\paragraph{Critical radius.}
A film of thickness $h$ covers a flat, rigid substrate. The film surface, the bare substrate and the interface have isotropic energies per area $\gamma$, $\gamma_{\mathrm{sub}}$ and $\gamma_{\mathrm{int}}$, and no other energy is counted. Young's relation
\begin{equation}
\gamma_{\mathrm{sub}}-\gamma_{\mathrm{int}}=\gamma\cos\theta,\qquad 0<\theta<\pi,
\label{eq:young}
\end{equation}
defines the contact angle $\theta$. In the straight-wall model a through-hole is a circular cylinder of radius $r$ whose wall stays vertical whatever $\theta$ is. The film is laterally infinite, keeps a flat top and conserves its volume, and $r$ changes in the direction that lowers the energy. Under these premises the hole expands if $r$ exceeds
\begin{equation}
r_c=\frac{h}{1-\cos\theta}
\label{eq:rc}
\end{equation}
and closes if $r<r_c$.

\paragraph{Inverse problem.}
Holes of graded radii are opened in $n=5$ Cu seed layers on Ta, which are then annealed. For each layer $j$ the radius $r_j$ that divides closing from expanding holes is recorded against the reading $t_j$ of a thickness gauge. The gauge has an unknown zero offset $t_0$, so that $h=t-t_0$. The following data are made for this exercise.
\begin{center}
\begin{tabular}{lccccc}
$t_j$ (nm) & 8 & 12 & 16 & 20 & 24 \\
$r_j$ (nm) & 29 & 43 & 63 & 78 & 97
\end{tabular}
\end{center}
Each reading has a random error, of standard deviation $\sigma_r=1.0$ nm for radii and $\sigma_t=0.3$ nm for thicknesses. The two length scales also have calibration errors common to all layers, with relative standard deviations $u_r=2\,\%$ and $u_t=5\,\%$. All errors are independent, have zero mean and are carried to first order. Sought are $\theta$, $t_0$ and the ratio $W/\gamma$, where $W=\gamma+\gamma_{\mathrm{sub}}-\gamma_{\mathrm{int}}$ is the work of adhesion.

\paragraph{Solution.}
For the model and these data, with one standard deviation,
\begin{equation}
\begin{aligned}
\theta&=(40.0\pm1.3)^\circ,\\
t_0&=(1.5\pm0.5)\ \mathrm{nm},\\
W/\gamma&=1.766\pm0.014.
\end{aligned}
\label{eq:answer}
\end{equation}
The data do not fix $\gamma$ itself, because multiplying the three energies by a common factor leaves $\theta$ and $r_c$ unchanged.

\paragraph{Proof of the critical radius.}
Take one hole in a periodic cell of area $A$. Volume conservation raises the thickness to $hA/(A-\pi r^2)$. Over the area $\pi r^2$, film surface and interface are replaced by bare substrate, which by \eqref{eq:young} changes the energy per area by $\gamma_{\mathrm{sub}}-\gamma_{\mathrm{int}}-\gamma=-\gamma(1-\cos\theta)$. Adding the wall gives the energy relative to the closed film,
\begin{equation}
\Delta E=2\pi\gamma r\,\frac{hA}{A-\pi r^2}-\pi\gamma r^2(1-\cos\theta).
\end{equation}
For $A\to\infty$ at fixed $r$ the wall height tends to $h$, and
\begin{equation}
\frac{d\,\Delta E}{dr}=2\pi\gamma\,[h-r(1-\cos\theta)]
=-2\pi\gamma(1-\cos\theta)(r-r_c).
\end{equation}
Since $1-\cos\theta>0$, the energy has a maximum at $r_c$, of height $\pi\gamma h^2/(1-\cos\theta)$. Growth lowers the energy for $r>r_c$ and shrinkage lowers it for $r<r_c$, which proves \eqref{eq:rc}.

\paragraph{Inversion.}
By \eqref{eq:rc}, error-free data lie on the line $r=m(t-t_0)$ with $m=1/(1-\cos\theta)$. Let bars denote means over the layers, and put $S=\sum_j(t_j-\bar t)^2$. Least squares with equal weights gives
\begin{equation}
m=\frac1S\sum_j(t_j-\bar t)\,r_j,\qquad t_0=\bar t-\frac{\bar r}{m}.
\label{eq:fit}
\end{equation}
Here $\bar t=16.0$ nm, $\bar r=62.0$ nm and $S=160$ nm$^2$, so $m=4.275$. This slope exceeds $1/2$, the condition for a solution with $0<\theta<\pi$, and
\begin{equation}
\theta=\arccos\Bigl(1-\frac1m\Bigr),\qquad
\frac W\gamma=1+\cos\theta=2-\frac1m .
\label{eq:invert}
\end{equation}
Equations \eqref{eq:fit} and \eqref{eq:invert} give the central values in \eqref{eq:answer}.

\paragraph{Propagation of errors.}
Linearise about error-free data. A point moved along the line leaves the fit unchanged, so the random errors enter through $e_j=\delta r_j-m\,\delta t_j$. These are independent, with variance $s^2=\sigma_r^2+m^2\sigma_t^2$, and $s=1.63$ nm. Treating $e_j$ as a change of $r_j$ in \eqref{eq:fit} gives
\begin{equation}
\delta m=\frac1S\sum_j(t_j-\bar t)\,e_j,\qquad
\delta t_0=\frac{(\bar t-t_0)\,\delta m-\bar e}{m}.
\end{equation}
The variances of $\delta m$ and $\bar e$ are $s^2/S$ and $s^2/n$, and their covariance vanishes because $\sum_j(t_j-\bar t)=0$. The squared residuals of the fit, summed and divided by $s^2$, give $\chi^2=3.0$, against an expectation of $n-2=3$.

Calibration errors multiply all radii by $1+\epsilon_r$ and all thickness readings by $1+\epsilon_t$. By \eqref{eq:fit} they multiply $m$ by $(1+\epsilon_r)/(1+\epsilon_t)$ and $t_0$ by $1+\epsilon_t$. They map a straight line onto a straight line, so the residuals cannot reveal them. Adding the independent variances gives
\begin{equation}
\frac{\sigma_m^2}{m^2}=\frac{s^2}{m^2S}+u_r^2+u_t^2,\qquad
\sigma_{t_0}^2=\frac{s^2}{m^2}\Bigl[\frac1n+\frac{(\bar t-t_0)^2}{S}\Bigr]+t_0^2u_t^2,
\label{eq:var}
\end{equation}
with $\sigma_m/m=6.2\,\%$. Differentiating $1-\cos\theta=1/m$ gives $\sin\theta\,\delta\theta=-\delta m/m^2$, that is, $\delta\theta=-\tan(\theta/2)\,\delta m/m$ with angles in radians. Hence
\begin{equation}
\sigma_\theta=\tan\frac\theta2\;\frac{\sigma_m}{m},\qquad
\sigma_{W/\gamma}=\frac{\sigma_m}{m^2}.
\label{eq:sig}
\end{equation}
Equations \eqref{eq:var} and \eqref{eq:sig} give the uncertainties in \eqref{eq:answer}.

The gauge reading $t$ is varied in the figure, which shows the five measured radii and the fitted line $r_c=m(t-t_0)$; holes above the line expand, holes below it close, and it reaches zero at $t_0=1.5$ nm. The two outer lines keep $t_0$ fixed and shift $\theta=40.0^\circ$ by $\pm1.3^\circ$, the smaller angle giving the steeper line. All five points lie between them, since $\sigma_\theta$ also contains the calibration errors, which change the slope without adding scatter.

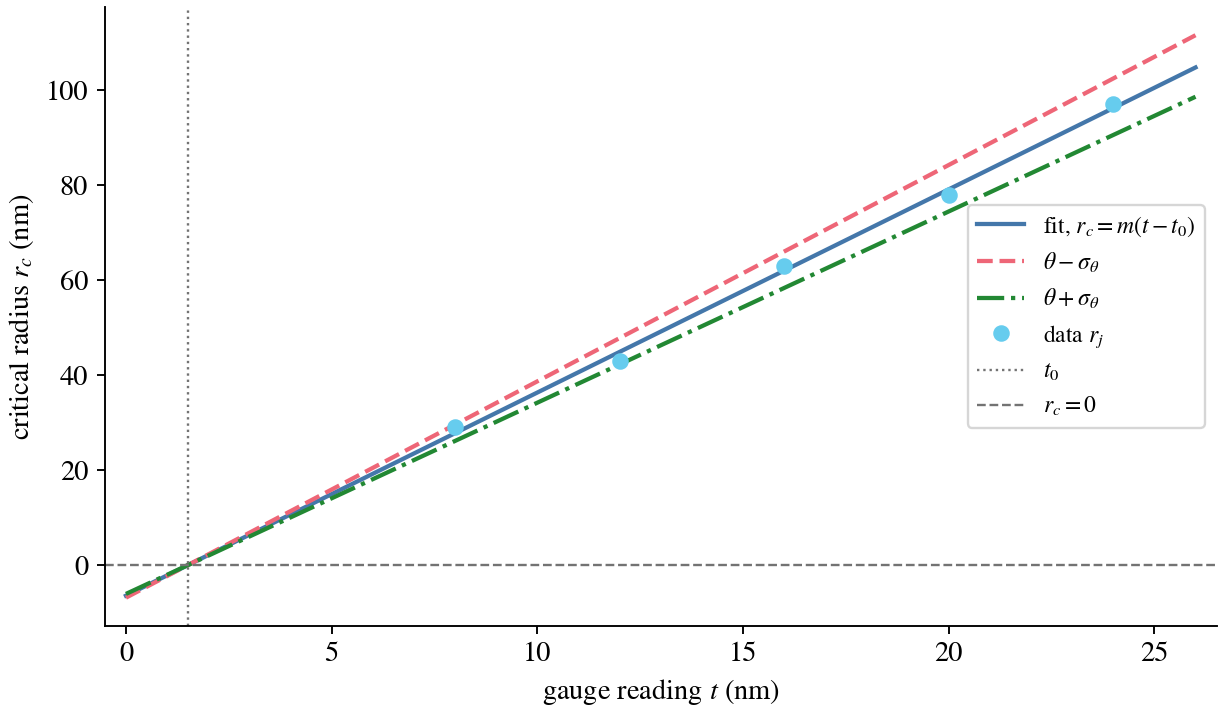

The random errors contribute $0.63^\circ$ to $\sigma_\theta$ and the calibrations the larger amount $1.12^\circ$, the two adding in quadrature. Repeating the series $N$ times with the same instruments multiplies $S$ by $N$ and divides the first contribution by $\sqrt N$. The second is unchanged and is the limit of $\sigma_\theta$ as $N\to\infty$.